# Appendix: Coverage isotherm of a dimer row from the transfer matrix

## Model and conventions

One dimer row of Si(001) is modelled as a chain of $N$ dimers closed to a ring. A dimer is either empty, $n_i=0$, or doubly occupied, $n_i=1$, with one hydrogen atom on each of its two silicon atoms. Singly occupied dimers and coupling between rows are left out of the model. A doubly occupied dimer thus counts as one effective particle, and the coverage $\theta=\langle n_i\rangle$ is the fraction of doubly occupied dimers.

The energy of a configuration is

$$E=e\sum_{i=1}^{N} n_i+w\sum_{i=1}^{N} n_in_{i+1},\qquad n_{N+1}=n_1 .\tag{A1}$$

Here $e$ is the energy of one isolated particle and $w$ the energy of a pair of neighbouring particles. Both are constants of the model. Negative $w$ means attraction, positive $w$ repulsion. The chemical potential $\mu$ refers to one effective particle, hence to two hydrogen atoms, and has the same energy zero as $e$. The row is in equilibrium with a reservoir at $\mu$ and $T$.

Three abbreviations are used throughout:

$$z=e^{(\mu-e)/kT},\qquad q=e^{-w/kT},\qquad x=\frac{\mu-e-w}{2kT}.\tag{A2}$$

The numerical case has $T$ = 600 K, $\mu-e$ = −0.11 eV and an assumed pair energy $w$ = −0.06 eV, which is an attraction. Numbers that follow from it are results of this model.

## A wrong attempt

**This derivation contains an error, and its final formula is false.** Quantities it gets wrong carry the subscript f.

The grand partition function is $Z_N=\operatorname{tr}\mathsf T^N$ with

$$\mathsf T=\begin{pmatrix}1&\sqrt z\\ \sqrt z&zq\end{pmatrix},\qquad
\lambda_\pm=\frac{1+zq}{2}\pm\sqrt{\frac{(1-zq)^2}{4}+z}.\tag{A3}$$

To introduce $x$, one writes

$$1+zq=2e^{x}\cosh x,\qquad 1-zq=-2e^{x}\sinh x,\qquad z=e^{2x}e^{-w/kT}.\tag{A4}$$

The larger eigenvalue then becomes

$$\lambda_{\rm f}=e^{x}\left[\cosh x+\sqrt{\sinh^2x+e^{-w/kT}}\right].\tag{A5}$$

For a long chain $\theta=kT\,\partial\ln\lambda_+/\partial\mu$. Since $\partial x/\partial\mu=1/(2kT)$, this is half the derivative with respect to $x$, and the attempt ends with

$$\theta_{\rm f}=\frac12\left[1+\frac{\sinh x}{\sqrt{\sinh^2x+e^{-w/kT}}}\right].\tag{A6}$$

In the numerical case the wrong answer is $\theta_{\rm f}$ = 0.365.

## The symptom

Several checks fail to expose the error:

- At $w=0$ the root in (A6) is $\cosh x$, and the formula reduces to the Langmuir isotherm $\theta=z/(1+z)$.
- Reversing $x$ turns $\theta_{\rm f}$ into $1-\theta_{\rm f}$, as the exchange of particles and empty dimers requires.
- The coverage tends to 0 for $x\to-\infty$ and to 1 for $x\to+\infty$.

None of these checks fixes the sign of $w$ under the root.

The dilute limit does. For $x\to-\infty$, equation (A6) gives

$$\theta_{\rm f}\to\frac{e^{-w/kT}}{4\sinh^2x}\to e^{2x}e^{-w/kT}=zq^2=z\,e^{-2w/kT}.\tag{A7}$$

The first-order term in $z$ comes from configurations with a single particle. Such a particle has no neighbour, so its weight cannot contain $w$. In the numerical case (A7) multiplies the correct leading coefficient by 10.2.

A direct count gives the correct expansion without a transfer matrix. On a ring of $N\ge4$ dimers there are $N$ neighbouring pairs and $N(N-3)/2$ other pairs. Therefore

$$Z_N=1+Nz+\left[Nq+\frac{N(N-3)}{2}\right]z^2+O(z^3),\tag{A8}$$

$$\frac{\ln Z_N}{N}=z+\left(q-\frac32\right)z^2+O(z^3),\qquad
\theta=z+(2q-3)z^2+O(z^3).\tag{A9}$$

The second relation follows from $\theta=N^{-1}z\,\partial\ln Z_N/\partial z$. The interaction enters at order $z^2$, and attraction, $q>1$, raises that coefficient above its value at $w=0$. Equation (A7) contradicts (A9) at first order whenever $w\ne0$.

## The faulty line

The error is the third relation in (A4). The definitions (A2) give

$$e^{2x}=e^{(\mu-e)/kT}e^{-w/kT}=zq .$$

Solving for $z$ requires division by $q$:

$$z=\frac{e^{2x}}{q}=e^{2x}e^{+w/kT}.\tag{A10}$$

The attempt multiplied by $q$ instead. The first two relations in (A4) contain the product $zq$ alone and are correct. The wrong sign therefore enters through the separate $z$ under the root of (A3). Equation (A6) is the isotherm of a chain with pair energy $-w$, taken at the same $x$: it swaps attraction and repulsion.

## The mended derivation

**Transfer matrix.** The Boltzmann weight of a configuration is a product over neighbouring dimers. Sharing each one-particle factor $z^{n_i}$ equally between the two bonds of its dimer gives

$$\mathsf T_{nn'}=z^{(n+n')/2}\,q^{nn'},\qquad n,n'\in\{0,1\}.\tag{A11}$$

This is the matrix in (A3). Summing over all occupations multiplies the matrices, and closing the ring takes the trace:

$$Z_N=\operatorname{tr}\mathsf T^N=\lambda_+^N+\lambda_-^N .\tag{A12}$$

For a ring of four dimers the trace is

$$Z_4=1+4z+(4q+2)z^2+4q^2z^3+q^4z^4 .$$

The terms agree with direct counting: two particles are neighbours in four arrangements and opposite each other in two, three particles have two occupied bonds, and the full ring has four.

**Eigenvalues.** The characteristic equation is

$$\lambda^2-(1+zq)\lambda+z(q-1)=0 .\tag{A13}$$

Its solutions are those in (A3). With $zq=e^{2x}$ and (A10), the square root becomes

$$\sqrt{\frac{(1-zq)^2}{4}+z}
=\sqrt{e^{2x}\sinh^2x+e^{2x}e^{w/kT}}=e^xS,$$

$$S=\sqrt{\sinh^2x+e^{w/kT}},\qquad
\lambda_\pm=e^x(\cosh x\pm S).\tag{A14}$$

The sum and the difference of the eigenvalues are both positive, so $|\lambda_-|<\lambda_+$. Hence $N^{-1}\ln Z_N\to\ln\lambda_+$ for $N\to\infty$.

**Coverage.** At fixed $T$ and $w$,

$$\theta=\frac12\frac{\partial\ln\lambda_+}{\partial x}
=\frac12\left[1+\frac{\sinh x+\sinh x\cosh x/S}{\cosh x+S}\right].$$

The numerator of the fraction equals $(\sinh x/S)(S+\cosh x)$. The sum cancels, which leaves

$$\boxed{\theta=\frac12\left[1+\frac{\sinh x}{\sqrt{\sinh^2x+e^{w/kT}}}\right]},\qquad x=\frac{\mu-e-w}{2kT}.\tag{A15}$$

This is the exact isotherm of the model (A1) for an infinite chain. Half coverage lies at $x=0$, that is, at $\mu=e+w$.

**The dilute test.** In terms of $z$ and $q$, (A15) reads

$$\theta=\frac12\left[1+\frac{zq-1}{\sqrt{(1-zq)^2+4z}}\right].\tag{A16}$$

Its expansion is $z+(2q-3)z^2+O(z^3)$, in agreement with the direct count (A9).

**The sense of the interaction.** Let $\hat n=\operatorname{diag}(0,1)$. The covariance of two occupations $r$ dimers apart follows from inserting $\hat n$ twice into the trace. In an infinite chain the intermediate state that survives after subtraction of $\theta^2$ is the second eigenvector, so the covariance is proportional to $(\lambda_-/\lambda_+)^{|r|}$. Its value at $r=0$ is $\theta-\theta^2$, because $n_i^2=n_i$. Thus

$$\langle n_in_{i+r}\rangle-\theta^2=\theta(1-\theta)\rho^{|r|},\qquad
\rho=\frac{\lambda_-}{\lambda_+}.\tag{A17}$$

Equation (A13) gives $\lambda_+\lambda_-=z(q-1)$. Attraction therefore makes $\rho$ positive and repulsion makes it negative. Summing the covariance over all $r$ gives the response of the coverage:

$$kT\frac{\partial\theta}{\partial\mu}
=\theta(1-\theta)\frac{1+\rho}{1-\rho}
=\frac{e^{w/kT}\cosh x}{4S^3}.\tag{A18}$$

At half coverage the right-hand side is $\tfrac14e^{-w/2kT}$. At fixed $T$, attraction steepens the isotherm there relative to $w=0$, and repulsion flattens it. The faulty formula gives $\tfrac14e^{+w/2kT}$, the reverse.

## Size of the error on the dimer row

The correct coverage in the numerical case is $\theta$ = 0.166, against $\theta_{\rm f}$ = 0.365. The faulty value is more than twice the correct one. For a ring of 32 dimers, $\operatorname{tr}(\hat n\mathsf T^{32})/\operatorname{tr}\mathsf T^{32}$ gives 0.166, which confirms the correct value to the printed figures.

| Quantity | Correct | Faulty |
|---|---:|---:|
| $\theta$ at $\mu-e$ = −0.11 eV | 0.166 | 0.365 |
| $\theta$ at $\mu-e$ = -0.01 eV | 0.834 | 0.635 |
| $kT\,\partial\theta/\partial\mu$ at half coverage | 0.447 | 0.140 |

The first two rows lie symmetrically about half coverage. For this attraction the faulty formula overestimates the coverage below half coverage and underestimates it above.

The chemical potential, measured as $\mu-e$, is varied at fixed $T$ = 600 K and $w$ = −0.06 eV, and the coverage is plotted from the correct isotherm (A15) and the faulty one (A6). The two curves cross at half coverage, where $\mu-e=w$, and the correct one is the steeper there.

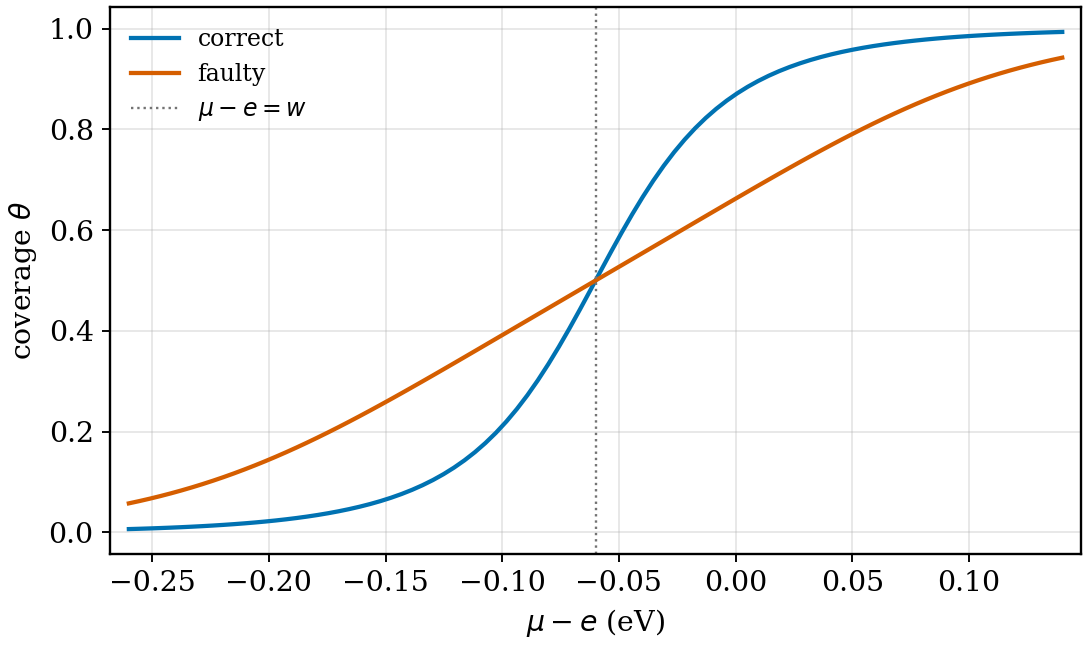

The largest coverage error at fixed $T$ can be found in closed form. Set $A=e^{w/kT}$ with $w\ne0$. The difference $\theta_{\rm f}-\theta$ is stationary where the two isotherms have equal slopes:

$$\frac{A}{(\sinh^2x+A)^{3/2}}
=\frac{A^{-1}}{(\sinh^2x+A^{-1})^{3/2}} .$$

Raising both sides to the power $2/3$ and solving for $\sinh^2x$ gives

$$\sinh^2x_*=\frac{1}{A^{1/3}+A^{-1/3}}
=\frac{1}{2\cosh(w/3kT)} .\tag{A19}$$

The difference is odd in $x$, vanishes at $x=0$ and for $|x|\to\infty$, and has one stationary point on each side. These points are therefore the extrema. Substitution of (A19) gives

$$\max_x|\theta_{\rm f}-\theta|
=\frac{\sinh(|w|/3kT)}{\sqrt{1+2\cosh(2w/3kT)}} .\tag{A20}$$

In the numerical case the largest error is 0.208 in coverage. Below half coverage it occurs at $\mu-e$ = −0.126 eV. Equation (A20) tends to zero for $|w|/kT\to0$ and to $1/2$ for $|w|/kT\to\infty$.

The slip also reverses an interaction energy inferred from an isotherm. Let $\sigma=kT\,\partial\theta/\partial\mu$ at half coverage. The correct relation is

$$w=-2kT\ln(4\sigma),\tag{A21}$$

whereas the faulty formula yields $w_{\rm f}=+2kT\ln(4\sigma)=-w$. For the model row it would return a repulsion of 0.06 eV in place of the attraction, an error of 0.12 eV.

## Absence of a phase transition

For real $\mu$ and $T>0$, the quantity under the root in (A15) is at least $e^{w/kT}$ and hence positive. The coverage is therefore an analytic function of $\mu$ and $T$. At half coverage the slope $\partial\theta/\partial\mu=e^{-w/2kT}/(4kT)$ is finite at every $T>0$. For attraction it diverges as $T\to0$.

The conclusion extends to pair interactions of any finite range $r$, provided that all energies are finite constants. Group the chain into blocks of $r$ consecutive dimers. Particles in blocks that are not neighbours are then more than $r$ dimers apart and do not interact. The blocks are described by a transfer matrix of size $2^r\times2^r$, whose entries are exponentials of finite quantities and therefore strictly positive.

By Perron's theorem the eigenvalue of largest modulus, $\lambda_1$, is positive and simple. The entries of the matrix are analytic in $\mu$ and $T$ for $T>0$, and so are the coefficients of its characteristic polynomial. The derivative of that polynomial with respect to $\lambda$ does not vanish at a simple root, so the implicit function theorem makes $\lambda_1$ analytic. The grand potential per dimer of the infinite chain is

$$\omega=-\frac{kT}{r}\ln\lambda_1 .\tag{A22}$$

It is analytic at every real $\mu$ and every $T>0$. Under these premises the row has no phase transition at positive temperature, whether its interactions are attractive or repulsive.